Dear colleague,

For mapped Gauss-Legendre quadrature at a fixed error tolerance and the best frequency scale, the envelope estimate of the number of imaginary-frequency points in a level model of silicon with its 1s electrons depends on one ratio of energies. For large ratios it grows as the fourth root of that ratio.

**Premises and dimensions**

I write frequencies as energies ($\hbar=1$). An occupied and an empty level separated by $x>0$ contribute to the independent-particle response at $i\omega$ a term proportional to

$$F_x(\omega)=\frac{2x}{x^2+\omega^2},\qquad \int_0^\infty F_x\,d\omega=\pi .$$

Map the half-line to $-1<t<1$ by $\omega=\omega_0(1+t)/(1-t)$ and apply $N$-point Gauss-Legendre quadrature in $t$. The integrand, Jacobian included, is

$$f(t)=\frac{4x\omega_0}{x^2(1-t)^2+\omega_0^2(1+t)^2}.$$

Call the quadrature sum $S_N$ and the relative error $\varepsilon=(\pi-S_N)/\pi$. Since $f$ depends on $x/\omega_0$ alone, $\varepsilon$ depends on $N$ and $x/\omega_0$. For energies filling $[x_{\min},x_{\max}]$, the parameters are therefore $N$, $R=x_{\max}/x_{\min}$ and $\lambda=\omega_0/\sqrt{x_{\min}x_{\max}}$.

**From poles to error**

The poles $\omega=\pm ix$ go to $t=(\pm ix-\omega_0)/(\pm ix+\omega_0)$, so $|t|=1$. Exchanging $x$ with $\omega_0^2/x$ amounts to $t\to-t$. The nodes are symmetric, so the error is unchanged and I may take $x\ge\omega_0$. The upper pole is then $z=\sqrt{1-\sigma^2}+i\sigma$, with

$$\sigma=\frac{2x\omega_0}{x^2+\omega_0^2}=\frac{1}{\cosh\ln(x/\omega_0)},\qquad f(t)=-2\,\mathrm{Im}\frac{1}{z-t}.$$

The polynomial $[P_N(z)-P_N(t)]/(z-t)$ has degree $N-1$ in $t$ and is integrated exactly, while $P_N$ vanishes at the nodes. With $Q_N(z)=\tfrac12\int_{-1}^1P_N(t)/(z-t)\,dt$, the error for $1/(z-t)$ is thus $2Q_N(z)/P_N(z)$, and

$$\varepsilon=-\frac4\pi\,\mathrm{Im}\frac{Q_N(z)}{P_N(z)} .$$

Write $z=\cosh\zeta$, $\zeta=\eta+i\psi$. The real and imaginary parts give

$$\sinh\eta=\sin\psi=\sqrt\sigma .$$

Here $e^\eta$ is the sum of the semi-axes of the ellipse with foci $\pm1$ through the pole.

**Many points and few points**

Let $n=N+\tfrac12$. The function $u=\sqrt{\sinh\zeta}\,P_N(\cosh\zeta)$ obeys $u''=[n^2-1/(4\sinh^2\zeta)]u$, and so does its partner built from $Q_N$. At large $n$ and fixed $\zeta$ the growing and decaying solutions are $\exp\{\pm[n\zeta+\coth\zeta/(8n)]\}$ to this order. Matching at large $\zeta$, where $Q_N/P_N\to\pi[1-1/(4n)+\dots]e^{-2n\zeta}$, fixes the prefactor:

$$\frac{Q_N}{P_N}\simeq\pi\exp\!\left[-2n\zeta-\frac{\coth\zeta}{4n}\right].$$

The leading error is therefore

$$\varepsilon\simeq4e^{-(2N+1)\eta}\sin[(2N+1)\psi].$$

For small $\zeta$ the correction is $1/(4n\zeta)$, so this regime requires $n|\zeta|\gg1$.

The opposite regime has fixed $N$ and small $r=\min(x/\omega_0,\omega_0/x)$. There $S_N\simeq4r\sum_i w_i/(1-t_i)^2$, with nodes $t_i$ and weights $w_i$. Differentiating the error formula for $1/(z-t)$ and using the Wronskian of $P_N$ and $Q_N$ gives

$$\sum_i\frac{w_i}{(z-t_i)^2}=\frac{2}{z^2-1}\left[1-\frac1{P_N(z)^2}\right]\;\xrightarrow{z\to1}\;N(N+1).$$

Hence

$$\varepsilon\simeq1-\frac{4N(N+1)}{\pi}\,r .$$

With too few points the quadrature misses nearly the whole integral. Setting this expression to zero defines a crossover, $N_c(N_c+1)=\pi/(4r)$.

**Best scale, narrow and wide ranges**

Since $\eta$ increases with $\sigma$, the slowest energy is the endpoint farthest from $\omega_0$ on a logarithmic axis. Its distance is

$$q=\tfrac12\ln R+|\ln\lambda|,\qquad \eta_*=\operatorname{arsinh}\frac1{\sqrt{\cosh q}} .$$

The best uniform rate thus has $\lambda=1$, that is, $\omega_0=\sqrt{x_{\min}x_{\max}}$. The two limits are

$$\eta_*\simeq\ln(1+\sqrt2)-\frac{q^2}{4\sqrt2}\quad(q\ll1),$$

$$\eta_*\simeq\sqrt2\,e^{-q/2}\left(1-\tfrac13e^{-q}\right)\quad(q\gg1).$$

At the best scale $e^{-q}=R^{-1/2}$, and for large $R$ the error envelope falls with $N$ as

$$\exp\!\left(-2\sqrt2\,N R^{-1/4}\right).$$

The leading terms of the two limits meet at $R=4/[\ln(1+\sqrt2)]^4$, which is 6.63.

Two further consequences follow for large $R$:

- **Window in $N$.** The correction to $\eta_*$ adds $(2\sqrt2/3)NR^{-3/4}$ to the exponent. It reaches one at $N=3R^{3/4}/(2\sqrt2)$. The simple exponential therefore gives the decay factor itself, up to a constant, for $R^{1/4}\ll N\ll R^{3/4}$. Beyond that, keep the full $\eta_*$.
- **Wrong scale.** A misplaced $\omega_0$ multiplies the required $N$ by $\sqrt{\max(\lambda,1/\lambda)}$. Near $\lambda=1$ the rate drops linearly, by the fraction $|\ln\lambda|/2$. Putting $\omega_0$ at either end of the range changes the growth from $R^{1/4}$ to $R^{1/2}$.

**Numbers for silicon**

I use a level model whose smallest spacing is a measured gap. If all momentum transfers are admitted, this is the fundamental gap, 1.12 eV at 300 K (listed by Wing 2021). For vertical transitions alone it is the direct gap, 3.35 eV (temperature not stated; listed by Tiago 2004). For the largest spacing, from 1s to the top of the empty-state basis, I assume 2500 eV. For a valence-only model I assume 100 eV. The results belong to these models.

Requiring the leading envelope $4e^{-(2N+1)\eta_*}$ to be at most $\delta=$ 10⁻⁶ gives

$$N\ge\frac12\left[\frac{\ln(4/\delta)}{\eta_*}-1\right].$$

| Model | $R$ | best $\omega_0$ (eV) | $\eta_*$ | $N$ |
|---|---|---|---|---|
| 1s included, all momentum transfers | 2230 | 52.9 | 0.204 | 37 |
| 1s included, vertical transitions | 746 | 91.5 | 0.267 | 28 |
| Valence only, all momentum transfers | 89.3 | 10.6 | 0.443 | 17 |

In the first model the crossover from missed to resolved lies at $N_c=$ 5.6. Beyond it, each factor of ten in the envelope costs 5.6 points. Placing $\omega_0$ at the gap instead would raise the requirement from 37 to 254 points.

The curves for the two choices of $\omega_0$ start together at $R=1$ and separate steadily as $R$ grows. They give the $N$ at which the leading envelope equals $\delta=$ 10⁻⁶, before rounding up to an integer, with $\omega_0$ either at its best value or at the gap, $x_{\min}$. At the ratio of the first model, marked by the vertical line, the best-scale curve already lies close to its large-$R$ limit, in which $\eta_*$ is replaced by $\sqrt2\,R^{-1/4}$.

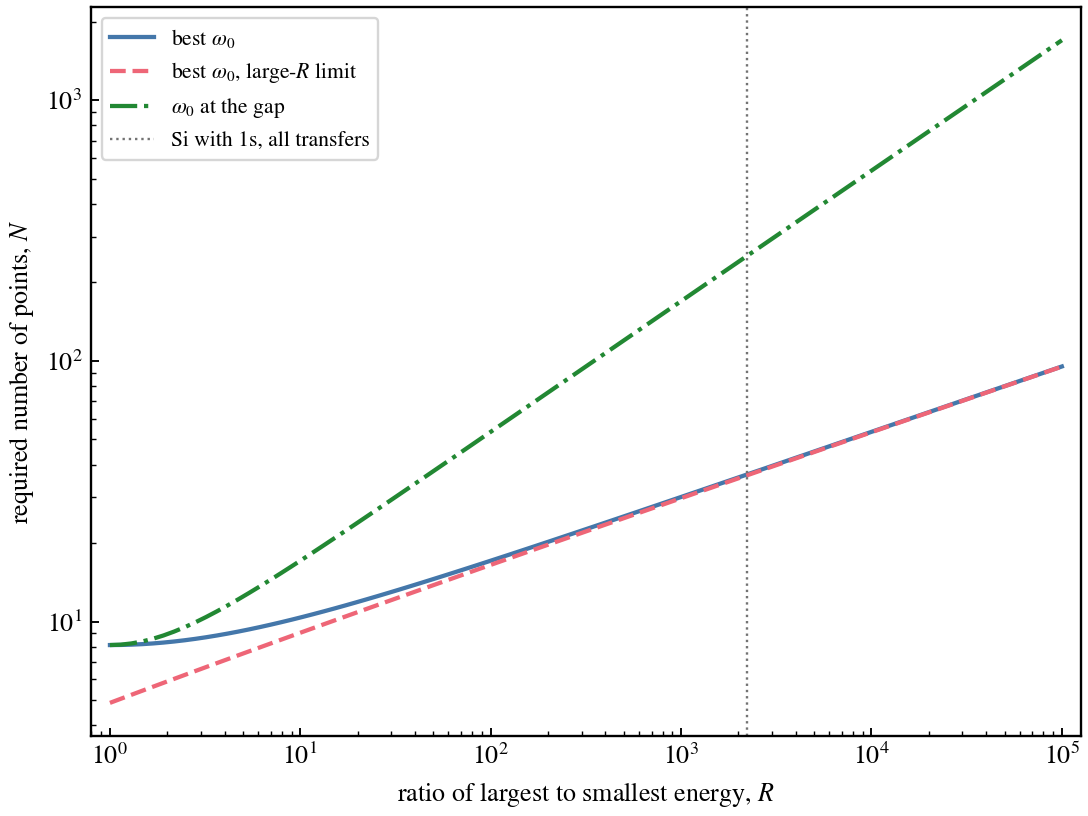

As a check, I summed the quadrature directly for this model with 40 nodes at $x=x_{\min}$. The relative error is −2.24 × 10⁻⁷. The leading formula gives −2.29 × 10⁻⁷, and the formula with its $\coth\zeta/(4n)$ correction gives −2.24 × 10⁻⁷.

For a sum of terms $a_jF_{x_j}$ with $a_j\ge0$, the relative quadrature error cannot exceed the largest $|\varepsilon(x_j)|$, because the quadrature is linear and every term integrates to $\pi a_j$. A point count that brings the envelope at the slowest endpoint below the tolerance is therefore sufficient, at the level of the envelope, for the whole sum.